Minimum length of a stuck-at test for a bit-oriented memory

Claim to derive: if the initial contents are unknown and the operation sequence is fixed in advance, a test that detects every single stuck-at cell fault in n one-bit cells needs at least 2n writes and 2n reads. A march of 4n operations reaches this bound.

1. Premises and notation

I number the cells i = 1 … n. An operation touches one cell and is one of three kinds:

w0(i): write 0 into cell i
w1(i): write 1 into cell i
r(i): read cell i

The length of a test is the number of its operations. I use these premises.

(a) A fault-free cell returns the value most recently written into it. If nothing has been written yet, it returns its initial bit xᵢ. Reading does not change the cell.

(b) A cell stuck at s, with s = 0 or 1, returns s at every read, whatever was written. The fault is present before the first operation.

(c) At most one cell is faulty. Address decoder, write path and read path work correctly.

(d) The initial bits are unknown: every pattern x₁ … xₙ is possible, and the tester has no information about it.

(e) The sequence of operations, including addresses and write data, is fixed before the test starts. The verdict, pass or fail, may be any function of the complete string of read values.

(f) A valid test passes every fault-free memory, for every initial pattern. It detects a fault if it fails the memory with that fault, for every initial pattern of the other cells.

Premise (e) leaves the verdict rule free. The lower bound therefore has to rest on what the read string can contain, and not on a particular way of comparing it with expected values.

2. When a single fault is detectable

I call a read of cell i a d-read if at least one write to i precedes it and the last such write carried the value d. A read of i before any write to i is neither a 0-read nor a 1-read.

Lemma. The fault "cell i stuck at s" can be detected by a given sequence if and only if the sequence contains a (1−s)-read of cell i.

Sufficiency. Suppose there is such a read. By (a), every fault-free memory returns 1−s there, independently of xᵢ. By (b), the faulty memory returns s. The rule "fail if this read differs from the last value written" passes all fault-free memories and fails the faulty one.

Necessity. Suppose there is no such read. Then each read of cell i is of one of two types:

– it comes before the first write to i, or
– it is an s-read.

I now compare the faulty memory with a fault-free memory that has xᵢ = s and the same initial bits in all other cells. Before the first write to i, the fault-free cell returns xᵢ = s. At an s-read it returns s as well. The stuck cell also returns s in both cases. The reads of all other cells agree, because those cells are fault-free in both memories, start from the same bits and receive the same operations.

The two read strings are therefore identical, and any verdict function gives both memories the same verdict. By (f) the fault-free one must pass, so the faulty one passes too and the fault is missed. This proves the lemma.

3. Lower bound for one cell

Both faults of cell i have to be detected. The lemma gives two conditions:

stuck at 1 requires a 0-read of i
stuck at 0 requires a 1-read of i

These are two different reads, because one read has one last preceding write and that write carries one value. Hence the number of reads of cell i satisfies

Rᵢ ≥ 2.

The 0-read needs a preceding w0(i), and the 1-read needs a preceding w1(i). These are two different writes, because they carry different data. Hence

Wᵢ ≥ 2.

4. Lower bound for the array

Each operation touches one cell, so no operation is counted for two cells. Summing over i gives

W = Σ Wᵢ ≥ 2n
R = Σ Rᵢ ≥ 2n
L = W + R ≥ 4n.

The two bounds hold separately: extra reads cannot replace a missing write, and extra writes cannot replace a missing read.

5. A march that reaches the bound

I take the MATS-type march with three elements. Each element is carried out on all cells, in any address order, before the next one starts:

M1: w0
M2: r (expect 0), then w1
M3: r (expect 1)

The test fails the memory if any read differs from its expected value.

Cell i then sees the sequence

w0, r, w1, r.

Its first read is a 0-read and its second is a 1-read. A fault-free cell returns 0 and then 1 for either value of xᵢ, so a fault-free memory passes. A cell stuck at 1 returns 1 in M2 and fails. A cell stuck at 0 returns 0 in M3 and fails. So every single stuck-at fault is detected.

The operation count is

writes: n (M1) + n (M2) = 2n
reads: n (M2) + n (M3) = 2n
total: n + 2n + n = 4n.

Both lower bounds are met with equality, so the minimum length is

L_min = 4n.

6. The form of every shortest test

If L = 4n, then each cell has two writes and two reads, since no cell can have fewer of either. One write carries 0 and the other carries 1. Let the first carry d. The required d-read has wd as its last write, so it lies between the two writes. The required (1−d)-read lies after the second write. The order is therefore forced:

wd, r, w(1−d), r, with d = 0 or 1.

Two sequences per cell remain, one for each d. As a check I enumerate all 81 sequences of four operations on one cell and compare the read strings of the stuck cell with those of the fault-free cell for both initial bits. The number that detects both faults is 2, as derived.

The value d may be chosen separately for each cell, and the sequences of different cells may be interleaved in any way, because the lemma involves the order of operations within one cell.

7. Where the two premises enter

Unknown contents. Suppose instead that all cells are known to hold 0 at the start. Then the sequence r, w1, r is enough for one cell: the first read must give 0 and exposes stuck at 1, while the last must give 1 and exposes stuck at 0. This takes n writes and 2n reads. The second write per cell is thus the price of not knowing xᵢ.

Fixed data. Suppose instead that the write data may depend on earlier reads. I read cell i, obtain v, write 1−v and read again. A fault-free cell returns v and then 1−v, two different values. A stuck cell returns s twice. The rule "fail if the two values are equal" detects both faults for any xᵢ, again with n writes and 2n reads. So the bound of 2n writes needs premise (e) as well as premise (d).

8. What a shorter test must miss

Let a fixed sequence have L operations with L ≤ 4n, and let u be the number of cells for which at least one of the two stuck-at faults is missed. The other n − u cells are fully tested, and by section 3 each of them takes at least four operations. Therefore

L ≥ 4(n − u), which gives u ≥ n − L/4.

If L is a multiple of 4, equality is reached by applying w0, r, w1, r to L/4 cells and leaving the others untouched.

9. Illustration: 64 kbit embedded SRAM macro at 500 MHz

I model the macro as bit-oriented, with one operation on one cell in each clock cycle, and take 1 kbit = 2^10 bits. Then

n = 65536 cells
W_min = 2n = 131072 writes
R_min = 2n = 131072 reads
L_min = 4n = 262144 operations.

With the clock frequency f, the shortest test time is

t_min = 4n/f = 0.5243 ms.

Now let the test be allotted 0.5 ms, which is less than t_min. This time holds L = 250000 operations, and section 8 gives

u ≥ n − L/4 = 3036 cells.

So in this model a fixed test within the allotted time leaves at least 3036 cells with an undetected stuck-at fault possible, whereas the march of section 5 covers all 65536 cells in 0.5243 ms.

The plot below shows the lower bound on u against the allotted test time, for the 64 kbit macro at a clock frequency of 500 MHz. The bound falls linearly with time and reaches zero at t_min; the allotted 0.5 ms lies just short of that point.

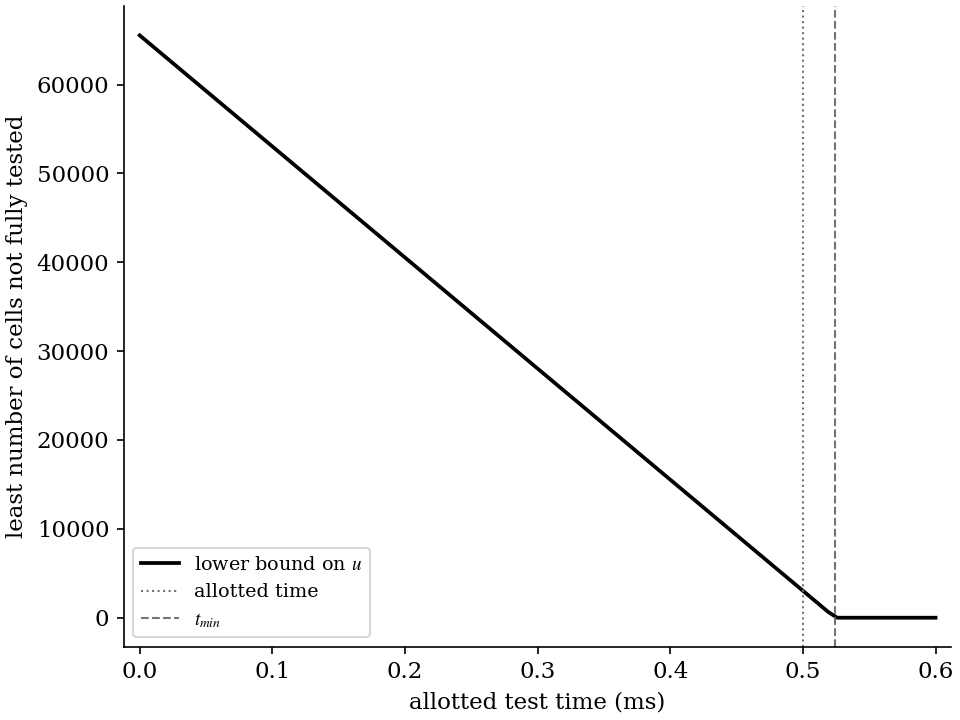

